# Doping and generation lifetime from a deep-depletion transient?

**Question**

I have a p-type MOS capacitor on 3C-SiC, kept in the dark at 450 K. At $t=0$ I step the gate from flat band to a voltage $V$ above flat band and hold it there. The high-frequency capacitance drops to $C_0$, then creeps up to a final value $C_f$ as the inversion layer forms. All capacitances are per gate area. The values are made for this exercise and rounded as readings would be.

| Quantity | Value | Standard error |
|---|---|---|
| temperature $T$ | 450 K | 1 K |
| step above flat band $V$ | 10.0 V | 0.1 V |
| oxide capacitance $C_{ox}$ | 69.0 nF/cm² | 0.5 nF/cm² |
| initial $C_0$ | 8.23 nF/cm² | 0.05 nF/cm² |
| final $C_f$ | 15.60 nF/cm² | 0.05 nF/cm² |

In between I noted when the capacitance passed four levels:

| Level $C_i$ (nF/cm²) | Time $t_i$ (s) |
|---|---|
| 9.00 | 3300 |
| 11.00 | 10800 |
| 13.00 | 19600 |
| 14.00 | 25000 |

Each level has a standard error of 0.05 nF/cm², each time one of 100 s, and all errors are independent. For the semiconductor I assume a relative permittivity of 9.7.

What are the acceptor density, the generation rate and the generation lifetime? What is the time constant of the last part of the curve? And how far can I trust each number? I'd also like to know what the same device would do at 300 K.

---

**Answer**

The transient gives the generation rate per volume and the final time constant to a few percent. The lifetime comes out with a much larger error, because separating it from $n_i$ takes an exponential of the final band bending. These are results of the model below, with your assumed permittivity.

## Premises

- The acceptor density $N_A$ is uniform, all acceptors are ionised, and the depletion region has a sharp edge at depth $W$.
- Just after the step there is no inversion charge.
- Electrons come from bulk generation alone, at the rate $n_i(W-W_f)/\tau_g$ per area and time. Here $W_f$ is the final depletion width and $\tau_g$ the generation lifetime.
- The inversion charge does not follow the small measuring signal.

I write $q>0$ for the elementary charge, $\varepsilon_s$ for the semiconductor permittivity and $Q_n>0$ for the magnitude of the inversion charge per area.

## From charge balance to a time law

The step divides between oxide and semiconductor:

$$V=\frac{qN_AW+Q_n}{C_{ox}}+\frac{qN_AW^2}{2\varepsilon_s}.$$

Since $V$ is constant, differentiating gives

$$\frac{dQ_n}{dt}=-qN_A\left(1+\frac{C_{ox}W}{\varepsilon_s}\right)\frac{dW}{dt}.$$

The left side is also $q\,n_i(W-W_f)/\tau_g$. The oxide and the depletion region are in series, so the measured capacitance $C$ gives the bracket directly:

$$y\equiv\frac{C_{ox}}{C}=1+\frac{C_{ox}W}{\varepsilon_s}.$$

Let $y_0$, $y_i$ and $y_f$ be its values at $C_0$, $C_i$ and $C_f$. Then

$$\frac{dy}{dt}=-\kappa\,\frac{y-y_f}{y},\qquad \kappa=\frac{n_i}{N_A\tau_g}.$$

Separating variables and integrating from $y_0$ down to $y$ gives

$$\kappa t=F(y)\equiv y_0-y+y_f\ln\frac{y_0-y_f}{y-y_f}.$$

Close to the end, the denominator $y$ may be replaced by $y_f$. The approach is then exponential, with time constant

$$\tau_{end}=\frac{y_f}{\kappa}=\tau_g\,\frac{N_A}{n_i}\left(1+\frac{C_{ox}W_f}{\varepsilon_s}\right).$$

## Fitting the four crossings

The plot of $F_i=F(y_i)$ against $t_i$ is a line through the origin. Its unweighted least-squares slope is

$$\kappa=\frac{\sum_i t_iF_i}{\sum_i t_i^2},$$

which gives $\kappa=$ 5.00 × 10⁻⁴ s⁻¹.

| $C_i$ (nF/cm²) | $F_i$ | fitted time $F_i/\kappa$ (s) | your $t_i$ (s) |
|---|---|---|---|
| 9.00 | 1.60 | 3200 | 3300 |
| 11.00 | 5.48 | 1.095 × 10⁴ | 10800 |
| 13.00 | 9.71 | 1.940 × 10⁴ | 19600 |
| 14.00 | 12.6 | 2.510 × 10⁴ | 25000 |

A level error $u_C$ shifts the crossing time by $y_i^2u_C/[(y_i-y_f)\kappa C_i]$. Each of the four residuals is smaller than this shift, so the readings are compatible with the time law.

Time $t$ after the step runs along the horizontal axis, and the curve shows the capacitance $C$ from the time law, with $\kappa=$ 5.00 × 10⁻⁴ s⁻¹, $C_{ox}=$ 69.0 nF/cm², $C_0=$ 8.23 nF/cm² and $C_f=$ 15.60 nF/cm² held fixed. Your four crossings lie close to the curve, which flattens out as it approaches $C_f$.

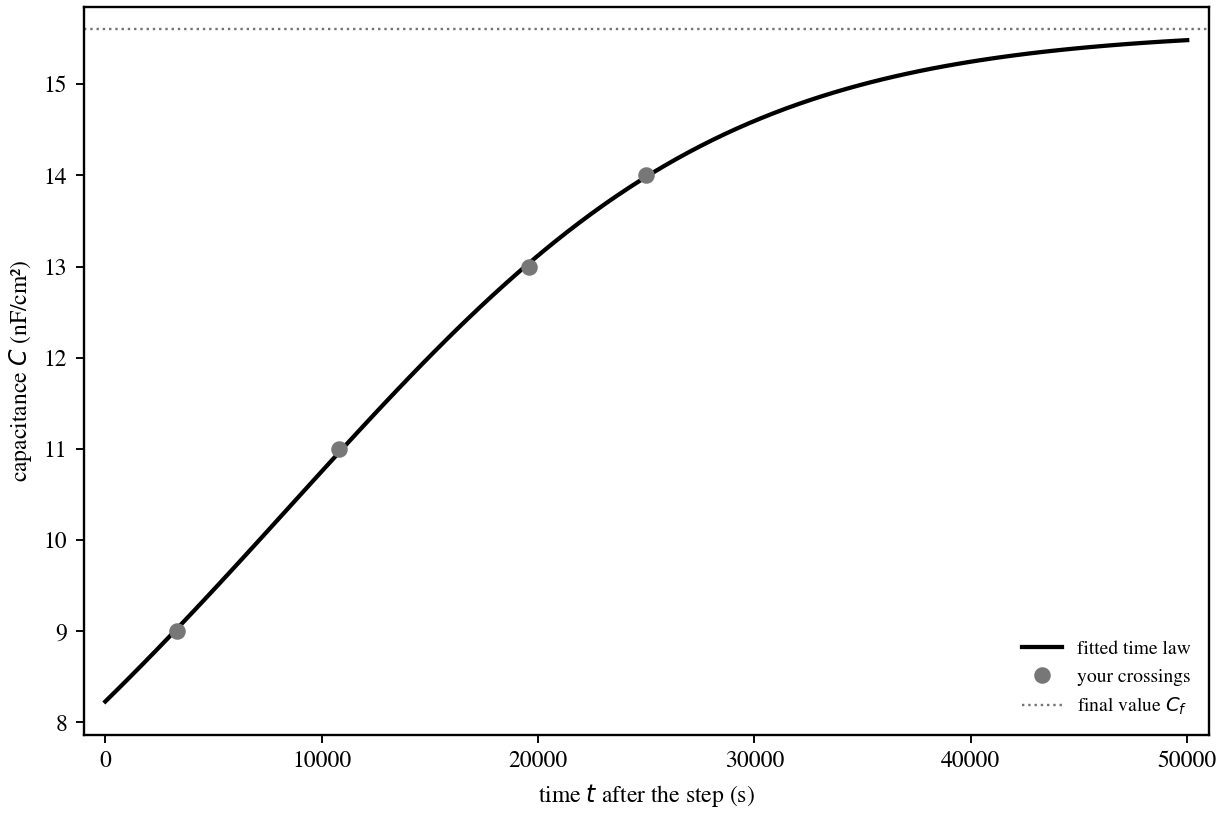

The final time constant is $\tau_{end}=$ 8840 s.

## The acceptor density and the generation rate

At $t=0$ we have $Q_n=0$ and $W=(\varepsilon_s/C_{ox})(y_0-1)$. The voltage balance then yields

$$N_A=\frac{2C_{ox}^2V}{q\varepsilon_s(y_0^2-1)}.$$

This is 9.99 × 10¹⁵ cm⁻³. The generation rate per volume follows as $g=n_i/\tau_g=\kappa N_A$, or 5.00 × 10¹² cm⁻³ s⁻¹.

## Separating $\tau_g$ from $n_i$

The time law contains $n_i$ and $\tau_g$ only as a ratio, so the shape of the transient cannot separate them. The final capacitance can, given one more premise. I take the final band bending $\psi_f$ to satisfy the usual threshold condition

$$q\psi_f=2k_BT\ln\frac{N_A}{n_i}.$$

The depletion charge gives $\psi_f=qN_AW_f^2/(2\varepsilon_s)$. Inserting $N_A$ and $W_f=(\varepsilon_s/C_{ox})(y_f-1)$ leaves

$$\psi_f=V\,\frac{(y_f-1)^2}{y_0^2-1},$$

which is 1.69 V. With $\theta=q\psi_f/(2k_BT)$, here 21.8, the two unknowns are

$$n_i=N_Ae^{-\theta},\qquad \tau_g=\frac{e^{-\theta}}{\kappa}.$$

The numbers are $n_i=$ 3.4 × 10⁶ cm⁻³ and $\tau_g=$ 680 ns. The permittivity has dropped out of $\tau_g$, while $N_A$, $g$ and $n_i$ all scale as $1/\varepsilon_s$.

## How the data errors carry through

Start with the derivatives of $F$:

$$dF_i=\frac{y_0}{y_0-y_f}\,dy_0-\frac{y_i}{y_i-y_f}\,dy_i+b_i\,dy_f,$$

$$b_i=\ln\frac{y_0-y_f}{y_i-y_f}+\frac{y_f(y_0-y_i)}{(y_i-y_f)(y_0-y_f)}.$$

As $y_i\to y_f$, the coefficients of $dy_i$ and $dy_f$ diverge. A crossing very near the end of the transient therefore passes on capacitance errors strongly.

Now use $dy=y\,(d\ln C_{ox}-d\ln C)$ and define $p_i=t_i/(\kappa\sum_j t_j^2)$. The logarithmic sensitivities of $\kappa$ to $C_0$, $C_f$ and $C_i$ are

$$a_0=-\frac{y_0^2}{y_0-y_f}\sum_i p_i,\qquad a_f=-y_f\sum_i p_ib_i,\qquad a_i=\frac{p_iy_i^2}{y_i-y_f}.$$

The sensitivity to $C_{ox}$ is 1, because every $F_i$ is proportional to $C_{ox}$. For the times,

$$\frac{\partial\ln\kappa}{\partial t_i}=\frac{F_i/\kappa-2t_i}{\sum_j t_j^2}.$$

For the other two ingredients, set $r_0=2y_0^2/(y_0^2-1)$ and $r_f=2y_f/(y_f-1)$. Then

$$d\ln N_A=d\ln V+r_0\,d\ln C_0+(2-r_0)\,d\ln C_{ox},$$

$$d\theta=\theta\left[d\ln V-d\ln T+r_0\,d\ln C_0-r_f\,d\ln C_f+(r_f-r_0)\,d\ln C_{ox}\right].$$

Combine these *before* squaring, since the same readings enter several ingredients. The table lists the percentage change of each result per percent change of a reading, to first order:

| Reading | $N_A$ | $g$ | $\tau_{end}$ | $\tau_g$ |
|---|---|---|---|---|
| $V$ | 1 | 1 | 0 | −21.8 |
| $T$ | 0 | 0 | 0 | 21.8 |
| $C_{ox}$ | −0.0289 | 0.971 | 0 | −13.1 |
| $C_0$ | 2.03 | 0.197 | 1.83 | −42.4 |
| $C_f$ | 0 | −2.89 | 1.89 | 59.2 |

Two things stand out:

1. **The error of $C_0$ partly cancels in $g$.** A high $C_0$ raises $N_A$ but lowers $\kappa$. Treating $\kappa$ and $N_A$ as independent would give 2.5 % for the error of $g$, where the correct combination gives 1.8 %.
2. **The lifetime inherits the factor $\theta$.** Its logarithmic error is more than ten times that of $g$.

Adding the independent contributions in quadrature, including those of the four levels and times, gives:

| Result | Value | Standard error |
|---|---|---|
| $N_A$ | 9.99 × 10¹⁵ cm⁻³ | 1.6 % |
| $g$ | 5.00 × 10¹² cm⁻³ s⁻¹ | 1.8 % |
| $\tau_{end}$ | 8840 s | 1.6 % |
| $\tau_g$ | 680 ns | a factor of 1.5 either way |

The last entry is $e^{u}$, where $u=$ 0.40 is the standard error of $\ln\tau_g$. These errors cover the readings, with the permittivity and the premises held fixed.

The threshold condition adds its own uncertainty. If the final bending is larger than the threshold value by $m\,k_BT/q$, then the inferred $n_i$ and $\tau_g$ must both be multiplied by $e^{m/2}$. Their ratio $g$ stays the same, and so does $\tau_{end}$.

## How long the inversion layer takes to form

The time until $W-W_f$ has fallen to one hundredth of its initial value is

$$t_{form}=\frac{1}{\kappa}\left[\frac{99}{100}(y_0-y_f)+y_f\ln 100\right],$$

which is 4.85 × 10⁴ s. The voltage balance also gives the inversion charge:

$$Q_n=\frac{qN_A\varepsilon_s}{2C_{ox}}\,(y_0^2-y^2).$$

At $y=y_f$ this corresponds to 3.15 × 10¹² electrons per cm².

For 300 K, keep $N_A$ and $\tau_g$ fixed and assume a temperature-independent gap $E_g=$ 2.3 eV. With parabolic bands, fixed effective masses and nondegenerate statistics,

$$n_i\propto T^{3/2}\exp\left(-\frac{E_g}{2k_BT}\right).$$

The bracket in $\tau_{end}$ exceeds 1 for any $W_f>0$, so $\tau_{end}>N_A\tau_g/n_i$. At 300 K this lower bound is 1.0 × 10¹⁰ s, or about 320 years. In this model, the capacitor that settles within a day at 450 K stays in deep depletion for more than a century at 300 K.